# Tracing a photoelectron back to its atom

A photon lifts the electron of a hydrogen atom out of the 1s state into a p wave. The curves show $u$, the radial wave function times $r$, calculated for a fixed nucleus and normalised per unit energy. In one case the electron has exactly zero total energy; in another it has 0.5 hartree. The third also has 0.5 hartree, but with the nuclear attraction switched off, for comparison. We follow the electron inward, from the right edge to its starting place.

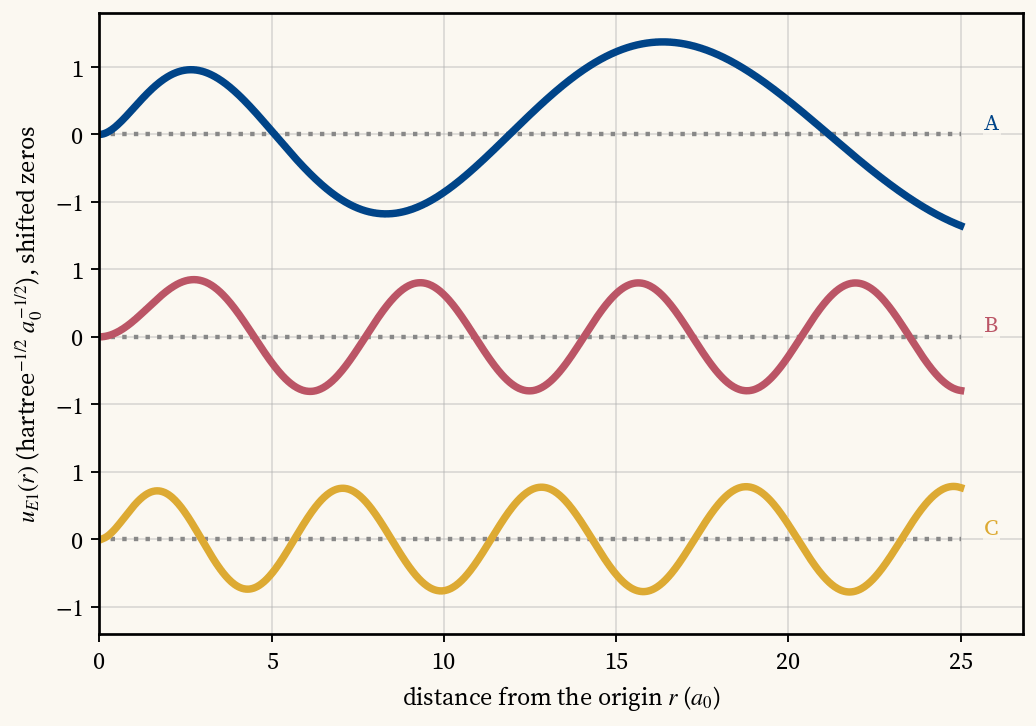

**1. Which wave belongs to the zero-energy electron?**

A. Far out, widely spaced zeros mean low momentum. B and C have nearly equal spacings there, as equal energies require. Closer in, C's zeros crowd together: the attraction makes that electron faster near the nucleus.

**2. How can an electron with zero energy move at all?**

Take A's last two zeros, near 12 and 21 $a_0$. Half a wavelength of 9 $a_0$ gives a momentum of $\pi/9\approx0.35$ atomic units, hence a kinetic energy of $0.35^2/2\approx0.06$ hartree. Midway, at 16.5 $a_0$, the potential energy is $-1/16.5\approx-0.06$ hartree. The two cancel.

**3. Why do A's swings shrink on the way in?**

A faster electron spends less time in each stretch, so its amplitude varies as $1/\sqrt{\text{speed}}$. At zero energy the speed goes roughly as $r^{-1/2}$, and the amplitude as $r^{1/4}$. Halving $r$ should divide it by 1.19. Compare A's last crest with the trough before it, at about half the distance: 1.4 against 1.2.

**4. Which electron did the photon release more easily, A or C?**

Absorption depends on the overlap of $u$ with a weight $r^2e^{-r}$ ($r$ in $a_0$), supplied by the 1s state and the light's dipole coupling. The share of this weight beyond $r$ is $e^{-r}(1+r+r^2/2)$. Insert each curve's first zero: 12% for A, 42% for C. Past that zero the contributions turn negative, so C loses far more to cancellation, and its first hump is lower too. Its ionisation cross section is only 15% of A's.